Canonical typicality for one site of a Hubbard cluster

Problem

A 4×4 Hubbard cluster (L = 16 sites) is half filled, with N↑ = N↓ = 8. Assume zero hopping and an on-site repulsion U = 4 eV, so that H = U Σ_i n_i↑ n_i↓. The energy is 2U = 8 eV. The states with these particle numbers and this energy span the shell R, of dimension d_R and with projector P.

A unit vector ψ is drawn from R with the unitarily invariant (Haar) measure; ⟨…⟩ denotes the average over ψ. Site 1 is the system S, of dimension d_S = 4. The other sites are the environment E. The fermion modes of S are ordered first, so Fock space factorises as S⊗E. Define

ρ = |ψ⟩⟨ψ|,  ρ_S = Tr_E ρ,
Ω_S = Tr_E P/d_R,  Ω_E = Tr_S P/d_R,
d_eff = 1/Tr Ω_E²,  Δ = ‖ρ_S − Ω_S‖₁.

Here ‖X‖₁ is the sum of the absolute eigenvalues of X, without a factor 1/2.

(a) For a general subspace R, bound ⟨Δ⟩ and the probability that Δ exceeds that bound by ε.
(b) Find d_R, the reduced microcanonical state Ω_S and its temperature.
(c) Evaluate the bounds for ε = 0.03, and bound the deviation of the site energy.
(d) Compare with ⟨Δ⟩ itself, to leading order in 1/d_R.

Solution

(a) Mean. Let F_S and F_E swap two copies of S and of E, and put F = F_S F_E. The symmetric subspace of R⊗R is irreducible under the unitaries of R and has dimension d_R(d_R + 1)/2. Schur's lemma gives

⟨ρ⟩ = P/d_R,  ⟨ρ⊗ρ⟩ = (P⊗P)(1 + F)/[d_R(d_R + 1)].

Use Tr ρ_S² = Tr[(ρ⊗ρ)F_S] and F F_S = F_E:

⟨Tr ρ_S²⟩ = d_R (Tr Ω_S² + Tr Ω_E²)/(d_R + 1).

Since ⟨ρ_S⟩ = Ω_S, subtracting Tr Ω_S² gives

⟨Tr(ρ_S − Ω_S)²⟩ = (d_R Tr Ω_E² − Tr Ω_S²)/(d_R + 1) ≤ 1/d_eff.

Cauchy–Schwarz on the d_S eigenvalues gives Δ² ≤ d_S Tr(ρ_S − Ω_S)², and ⟨Δ⟩² ≤ ⟨Δ²⟩. From P ≤ 1, no eigenvalue of Ω_E exceeds d_S/d_R, so d_eff ≥ d_R/d_S. Hence

⟨Δ⟩ ≤ √(d_S/d_eff) ≤ d_S/√d_R.  (1)

Tail. Take unit vectors ψ and φ with overlap s. The triangle inequality and the contraction of the trace norm under a partial trace give

|Δ(ψ) − Δ(φ)| ≤ ‖ρ(ψ) − ρ(φ)‖₁ = 2√(1 − |s|²) ≤ 2‖ψ − φ‖.

The last step uses 1 − |s|² ≤ 2(1 − Re s). So Δ has Lipschitz constant η = 2.

Lévy's lemma: for a uniformly random point on the unit sphere in M real dimensions, a function f with Lipschitz constant η obeys

Prob[|f − ⟨f⟩| ≥ ε] ≤ 2 exp[−Mε²/(9π³η²)].

Here M = 2d_R. With (1),

Prob[Δ ≥ √(d_S/d_eff) + ε] ≤ 2 exp[−d_R ε²/(18π³)].  (2)

(b) The energy fixes D = 2 doubly occupied sites. Half filling then requires 2 empty sites, 6 with a single ↑ and 6 with a single ↓:

d_R = 16!/(2! 6! 6! 2!) = 1.009 × 10⁷.

P is an equal-weight sum over these configurations, and all sites are equivalent. In the basis (empty, ↑, ↓, double),

Ω_S = diag(p₀, p₁, p₁, p₀),
p₀ = D/L = 0.125,  p₁ = 1/2 − D/L = 0.375.

Match this to the Gibbs form Ω_S ∝ exp[−(h − μn)/(k_B T)], with site energy h = U n↑n↓ and n = n↑ + n↓. Equal weights for empty and double require μ = U/2 = 2 eV. Then p₁/p₀ = exp[U/(2k_B T)], so

k_B T = U/[2 ln(p₁/p₀)] = 1.82 eV.

(c) At fixed N↑ and N↓, the configuration of E determines that of S. The d_R configurations of R therefore have distinct environment parts. So Ω_E has d_R eigenvalues equal to 1/d_R, and d_eff = d_R. From (1),

⟨Δ⟩ ≤ 2/√d_R = 6.30 × 10⁻⁴.

The weaker form of (1) gives 4/√d_R = 0.00126.

In (2) the exponent is d_R ε²/(18π³) = 16.3, so

Prob[Δ ≥ 0.0306] ≤ 1.7 × 10⁻⁷.

The microcanonical site energy is Tr hΩ_S = p₀U = 500 meV. The difference ρ_S − Ω_S is traceless, and h − U/2 has eigenvalues ±U/2. Thus

|Tr h(ρ_S − Ω_S)| ≤ UΔ/2.

Except with probability at most 1.7 × 10⁻⁷, the site energy in the single pure state ψ lies within 61.3 meV of the microcanonical value.

(d) Different site states go with different particle numbers in E, so ρ_S is diagonal. Each entry w, of mean p, is the weight of ψ in a block of dimension m = p d_R. Put k = d_R − m.

A Haar vector is a normalised vector of independent complex Gaussians. Hence w has the density w^(m−1) (1 − w)^(k−1)/B(m, k), with B the beta function. Now

d/dw [w^m (1 − w)^k] = d_R (p − w) w^(m−1) (1 − w)^(k−1).

The ranges w < p and w > p contribute equally to ⟨|w − p|⟩, so

⟨|w − p|⟩ = 2p^m (1 − p)^k/[d_R B(m, k)].

To leading order in 1/d_R, Stirling's formula turns this into √[2p(1 − p)/(πd_R)]. Summing the four entries,

⟨Δ⟩ ≈ 2√[2/(πd_R)] {√[p₀(1 − p₀)] + √[p₁(1 − p₁)]} = 4.09 × 10⁻⁴.

This is 0.65 times the bound √(d_S/d_eff), and both scale as 1/√d_R at fixed p₀ and p₁.

The scaling as 1/√d_R means a nearly exponential fall with the number of sites L, plotted here at half filling and p₀ = 0.125, with the factorials in d_R interpolated between whole values of D. The two bounds (1) lie a small constant factor above the leading-order ⟨Δ⟩. The top curve, the threshold that by (2) is exceeded with probability at most 1.7 × 10⁻⁷, falls at the same rate but lies a factor 75 above the mean.

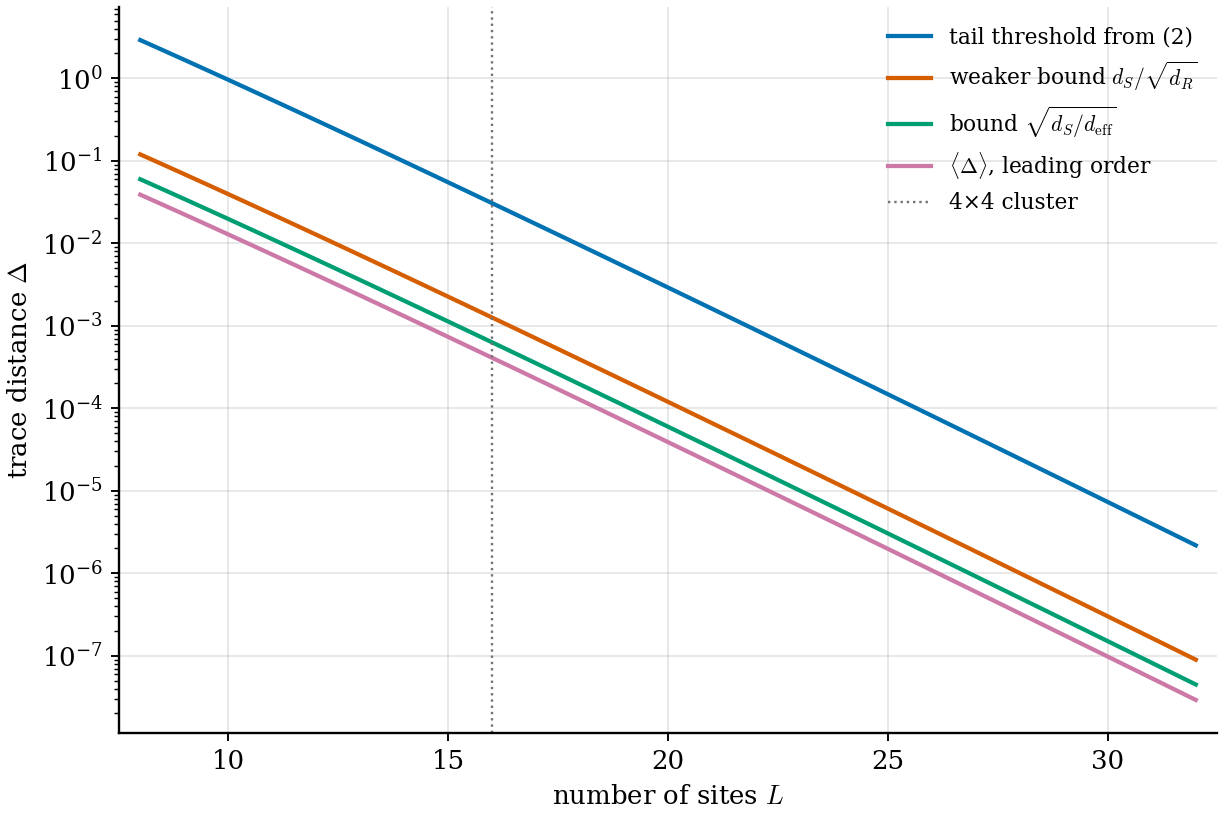

